# Appendix: Limits and scaling of the residual risk after imperfect dislocation screening

## 1. Premises and result

A dislocation in a SiC MOSFET is called harmful here if it would seed an expanding stacking fault under the bipolar stress specified for the device. Four premises define the model.

1. The number $N$ of harmful dislocations in the device area $A$ follows a Poisson law with mean $\mu=\rho A$, where $\rho$ is their areal density.
2. Screening detects each harmful dislocation with probability $c$, independently of the others and of $N$.
3. A device is rejected if at least one harmful dislocation is detected, and for no other reason.
4. Screening neither creates nor removes dislocations.

Let $D$ be the number of detected and $U$ the number of missed harmful dislocations. Given $N=j+k$, the split into $D=j$ and $U=k$ is binomial, so

$$
P(D=j,U=k)=e^{-\mu}\frac{\mu^{j+k}}{(j+k)!}\binom{j+k}{j}c^j(1-c)^k
=\left[e^{-c\mu}\frac{(c\mu)^j}{j!}\right]\left[e^{-(1-c)\mu}\frac{((1-c)\mu)^k}{k!}\right].
$$

The joint probability factorises. The counts $D$ and $U$ are therefore independent Poisson variables with means $c\mu$ and $(1-c)\mu$. A device passes if $D=0$, and this condition leaves the law of $U$ unchanged. With the mean missed count

$$
m=(1-c)\mu=\rho A(1-c),
$$

the probability that a passed device contains a harmful dislocation is

$$
r=P(U\ge 1\mid D=0)=1-e^{-m}.
$$

Three companion quantities are needed below:

- the risk without screening, $r_0=1-e^{-\mu}$;
- the pass fraction, $Y=P(D=0)=e^{-c\mu}$;
- the escape fraction, $E=P(D=0,U\ge1)=Yr=e^{-c\mu}-e^{-\mu}$.

The risk $r$ is counted per passed device, and $E$ per device entering the screen. Passed devices without a harmful dislocation make up the fraction

$$
Y(1-r)=e^{-\mu},
$$

which does not depend on $c$. Under premise 3, better detection removes contaminated devices and leaves the number of clean ones unchanged.

## 2. Dimensional analysis

The inputs are $\rho$, with dimension length$^{-2}$, $A$, with dimension length$^2$, and the pure number $c$. One dimension and two dimensional inputs give one dimensionless product, $\mu=\rho A$. Dimensional analysis thus reduces the risk to a function of two variables, $r=f(\mu,c)$.

The factorisation in Section 1 reduces it further, to a function of $m$ alone. A halved density, a halved area and a halved miss probability $1-c$ all lead to the same residual risk. They do not lead to the same pass fraction, because $Y$ depends on $c\mu$.

Two areas follow from the inputs:

$$
A_1=\frac1\rho,\qquad A_2=\frac{1}{\rho(1-c)} .
$$

At $A_1$ the mean number of harmful dislocations is one. At $A_2$ the mean number of missed ones is one. Their ratio is $A_2/A_1=1/(1-c)$, so better detection moves $A_2$ upward and leaves $A_1$ in place.

## 3. Small and large missed count

For $m\ll1$ the exponential series gives

$$
r=m-\frac{m^2}{2}+O(m^3),\qquad m-\frac{m^2}{2}\le r\le m .
$$

The bounds hold for every $m\ge0$. They follow by integrating $1-t\le e^{-t}\le1$ from $0$ to $m$. The linear law $r\simeq m$ therefore overstates the risk, by at most the fraction $m/2$ of $m$.

For $m\gg1$ the risk saturates, and the clean fraction among passed devices is $1-r=e^{-m}$. The asymptotes $r=m$ and $r=1$ cross at $m=1$, where $r=1-1/e$. Half of the passed devices are contaminated at $m=\ln2$.

The local scaling exponent joins the two regimes:

$$
s=\frac{\partial\ln r}{\partial\ln\mu}=\frac{m}{e^m-1}
=\begin{cases}1-m/2+O(m^2), & m\ll1,\\ m e^{-m}\,[1+O(e^{-m})], & m\gg1.\end{cases}
$$

The same expression is a conditional probability. Among contaminated passed devices, the share with exactly one missed dislocation is $me^{-m}/(1-e^{-m})=s$. Linear scaling of the risk with area thus goes together with single missed dislocations, and saturation with multiple ones.

## 4. Small and large area at fixed detection probability

The benefit of screening is measured by the ratio $S=r/r_0$. Let $0<c<1$. For $\mu\ll1$, expansion of numerator and denominator gives

$$
S=\frac{1-e^{-(1-c)\mu}}{1-e^{-\mu}}
=(1-c)\left[1+\frac{c\mu}{2}+\frac{c(2c-1)\mu^2}{12}+O(\mu^3)\right].
$$

To leading order, screening multiplies the risk by the miss probability. The first correction is positive, so the benefit shrinks as the area grows.

For larger areas the exact difference is useful:

$$
1-S=\frac{e^{-m}-e^{-\mu}}{1-e^{-\mu}} .
$$

At fixed $c<1$ it tends to zero as $e^{-m}$ when $\mu\to\infty$. Passed devices then carry nearly the same risk as unscreened ones. If $1-c\ll1$, the areas $A_1$ and $A_2$ are well separated and three regimes appear.

| Regime | Condition | $r_0$ | $r$ | $S$ | $Y$ |
|---|---|---|---|---|---|
| I, sparse | $\mu\ll1$ | $\mu-\mu^2/2$ | $m-m^2/2$ | $(1-c)(1+c\mu/2)$ | $1-c\mu$ |
| II, filtered | $\mu\gg1$, $m\ll1$ | $1-e^{-\mu}$ | $m-m^2/2$ | $m-m^2/2$ | $e^{-\mu}(1+m)$ |
| III, saturated | $m\gg1$ | $1-e^{-\mu}$ | $1-e^{-m}$ | $1-e^{-m}$ | $e^{-c\mu}$ |

The entry for $S$ in regime II omits the relative correction $e^{-\mu}$ from the denominator. The entry in regime III also requires $c\mu\gg1$, which holds for $1-c\ll1$.

In regime II almost every incoming device is contaminated, yet the passed devices have a low risk. The price is a pass fraction that falls exponentially with area. The crossover from I to II lies at $A_1$, and that from II to III at $A_2$.

How far does screening delay the rise of the risk with area, and what happens to the pass fraction meanwhile? The plot shows $r_0$, $r$ and $Y$ against $\mu=\rho A$ at a fixed, assumed detection probability $c$ = 0.99. The unscreened risk rises around $A_1$ and the residual risk only around $A_2$, but the pass fraction already collapses around $A_1$.

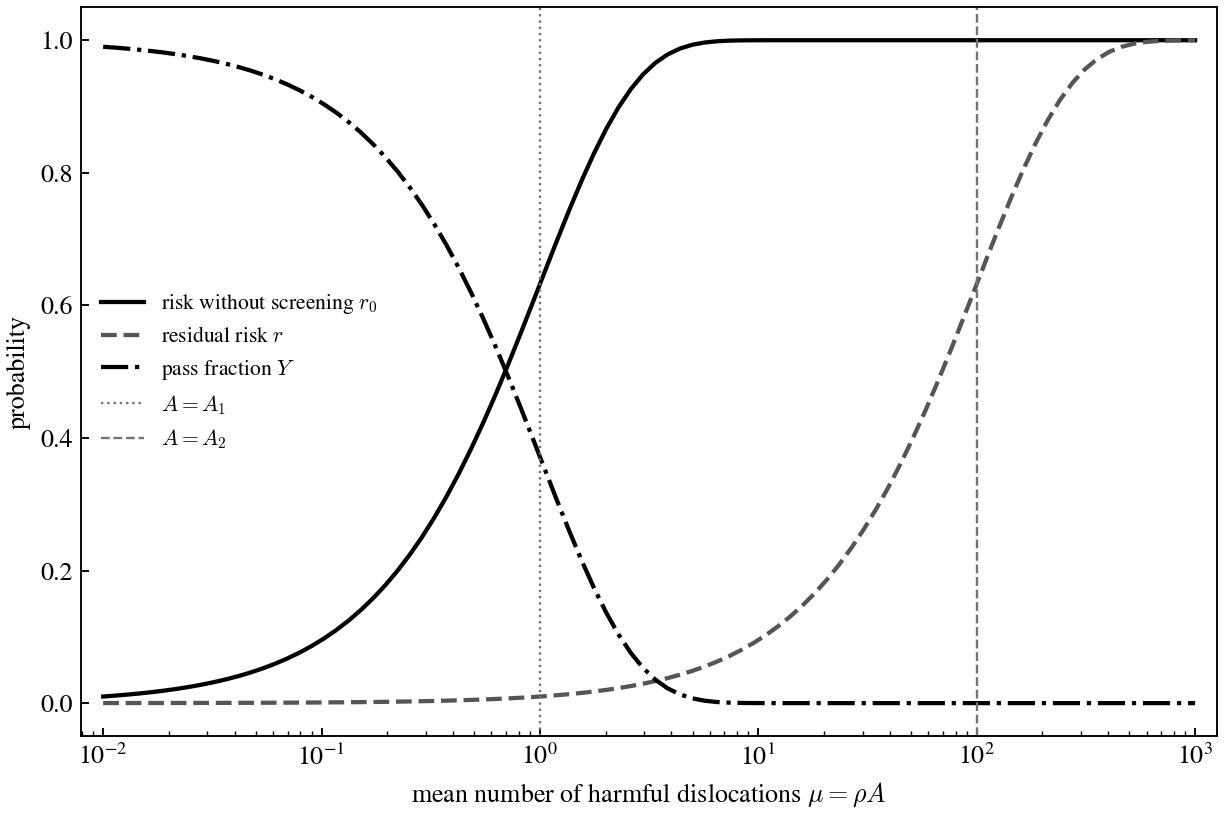

## 5. Weak and strong detection at fixed area

**Strong detection.** With $\delta=1-c\ll1$,

$$
r=\mu\delta-\frac{\mu^2\delta^2}{2}+O(\mu^3\delta^3).
$$

The expansion parameter is $\mu\delta$, not $\delta$. A small miss probability gives a small risk if $\delta\ll1/\mu$. The limits of perfect detection and large area therefore do not commute:

$$
\lim_{\mu\to\infty}\lim_{c\to1}r=0,\qquad \lim_{c\to1}\lim_{\mu\to\infty}r=1 .
$$

Every intermediate value is reached by taking both limits together at fixed $m$.

**Weak detection.** The reduction of risk is

$$
r_0-r=e^{-\mu}\left(e^{c\mu}-1\right)=c\mu e^{-\mu}\left[1+\frac{c\mu}{2}+O(c^2\mu^2)\right].
$$

The linear term suffices for $c\mu\ll1$. Relative to $r_0$ it equals $c\mu/(e^\mu-1)$, which tends to $c$ for small $\mu$ and to $c\mu e^{-\mu}$ for large $\mu$. A weak screen is thus of little use for devices much larger than $A_1$.

**Sensitivity.** The response to a relative change in detection probability is

$$
\frac{\partial\ln r}{\partial\ln c}=-\frac{c\mu}{e^m-1}
=-\frac{c}{1-c}\left[1-\frac m2+O(m^2)\right].
$$

For $m\ll1$ and $c$ near one, the factor $c/(1-c)$ amplifies a relative error in $c$. The risk is then better parametrised by the miss probability, to which it is proportional at leading order.

## 6. The escape fraction has a maximum

The escape fraction behaves differently from $r$, because large devices are often rejected. For small and large areas at fixed $0<c<1$,

$$
E=(1-c)\mu-\frac{(1-c^2)\mu^2}{2}+O(\mu^3),\qquad
E=e^{-c\mu}\left(1-e^{-m}\right)\to0 .
$$

Between these limits, $\partial E/\partial\mu=-ce^{-c\mu}+e^{-\mu}=0$ gives $e^{-m}=c$, hence

$$
\mu_*=\frac{\ln(1/c)}{1-c},\qquad r(\mu_*)=1-c,\qquad E_*=(1-c)\,c^{\,c/(1-c)} .
$$

The derivative is positive below $\mu_*$ and negative above it, so this is the maximum. At that area the residual risk of a passed device equals the miss probability for a single dislocation. For $\delta=1-c\ll1$,

$$
\mu_*=1+\frac{\delta}{2}+O(\delta^2),\qquad E_*=\frac{\delta}{e}\left[1+\frac{\delta}{2}+O(\delta^2)\right],
$$

and the maximum lies near $A_1$. For $c\ll1$ it moves out logarithmically, $\mu_*\simeq\ln(1/c)$.

Beyond $\mu_*$ a falling escape fraction coexists with a rising risk per passed device. A count of escapes per incoming device therefore cannot replace $r$ as a measure of the quality of passed devices.

## 7. Many devices in one module

A module of $n$ passed devices, with independent dislocation counts, is free of harmful dislocations with probability $(e^{-m})^n$. Its risk is

$$
R_n=1-e^{-nm},
$$

with the crossover from linear growth to saturation at $n=1/m$. This equals the risk of one passed device of area $nA$. Division of a given total area into smaller devices does not change the residual risk.

It does change the material consumed. On average $1/Y$ devices must be started for each one that passes. The mean starting area per module is

$$
nA\,e^{c\rho A}\ \text{for } n \text{ devices of area }A,\qquad
nA\,e^{cn\rho A}\ \text{for one device of area }nA .
$$

The ratio of the second to the first is $e^{c(n-1)\mu}$. It stays close to one for $c(n-1)\mu\ll1$ and grows exponentially beyond.

## 8. Inversion for a target risk

A target $r\le r_t$, with $0<r_t<1$, is equivalent to

$$
\rho A(1-c)\le-\ln(1-r_t)=r_t+\frac{r_t^2}{2}+O(r_t^3).
$$

At fixed $\rho$ and $A$ the required detection probability is

$$
c_{\rm req}=\max\left[0,\;1+\frac{\ln(1-r_t)}{\rho A}\right].
$$

The zero applies for $r_t\ge r_0$, where the unscreened devices already meet the target. For small $r_t$ and $r_t<r_0$ the tolerated miss probability is $r_t/\mu$ to leading order. It falls inversely with area and with density. If the target is met with equality, the identity of Section 1 gives the pass fraction $Y=e^{-\mu}/(1-r_t)$.

## 9. Numbers for the SiC MOSFET

The device area is 0.25 cm² and the density of harmful dislocations is 0.1 cm⁻². The detection probability is an assumed model parameter, $c$ = 0.9. The following values belong to this model.

The mean count per device is $\mu$ = 0.0250, and the mean missed count is $m$ = 0.00250. Both lie below one tenth, which places the device in regime I. The unscreened risk is 2.47 %, and the residual risk after screening is

$$
r=1-e^{-\rho A(1-c)},
$$

or 0.2497 %. The linear law gives 0.2500 %. The ratio $S$ is 0.1011, compared with a miss probability of 0.100. The sensitivity $\partial\ln r/\partial\ln c$ is −8.99.

The next table varies the assumed detection probability at fixed area and density.

| $c$ | Pass fraction $Y$ | Residual risk $r$ (%) | Escape fraction $E$ (%) |
|---|---|---|---|
| 0 | 1 | 2.47 | 2.47 |
| 0.5 | 0.9876 | 1.24 | 1.23 |
| 0.9 | 0.9778 | 0.250 | 0.244 |
| 0.99 | 0.9756 | 0.0250 | 0.0244 |
| 1 | 0.9753 | 0 | 0 |

The crossover areas at $c$ = 0.9 are $A_1$ = 10 cm² and $A_2$ = 100 cm². The escape fraction peaks at 10.5 cm², where it equals 3.87 %. Extrapolation of the model to the two crossovers gives the following values.

| Area (cm²) | $r_0$ (%) | $r$ (%) | $Y$ |
|---|---|---|---|
| 0.25 | 2.47 | 0.250 | 0.978 |
| 10 | 63.2 | 9.52 | 0.407 |
| 100 | 99.995 | 63.2 | 1.23 × 10⁻⁴ |

For an assumed module of 20 passed devices, the risk of at least one harmful dislocation is 4.88 %. The linear regime ends near $n=1/m$, or 400 devices. The mean starting area is 5.11 cm² per module. One device of the same total area would require 7.84 cm².

For an assumed target risk of 0.0100 % per passed device, the required detection probability is 0.9960, a tolerated miss probability of 0.400 %. At the original $c$ = 0.9, the same target could be met in two other ways:

- by reducing the area to 0.0100 cm² at the given density;
- by reducing the density to 0.00400 cm⁻² at the given area.

All three routes lead to the same missed count $m=-\ln(1-r_t)$. Their pass fractions differ. Better detection at the given $\rho$ and $A$ yields 0.9754, while either reduction of $\mu$ at the original $c$ yields 0.9991.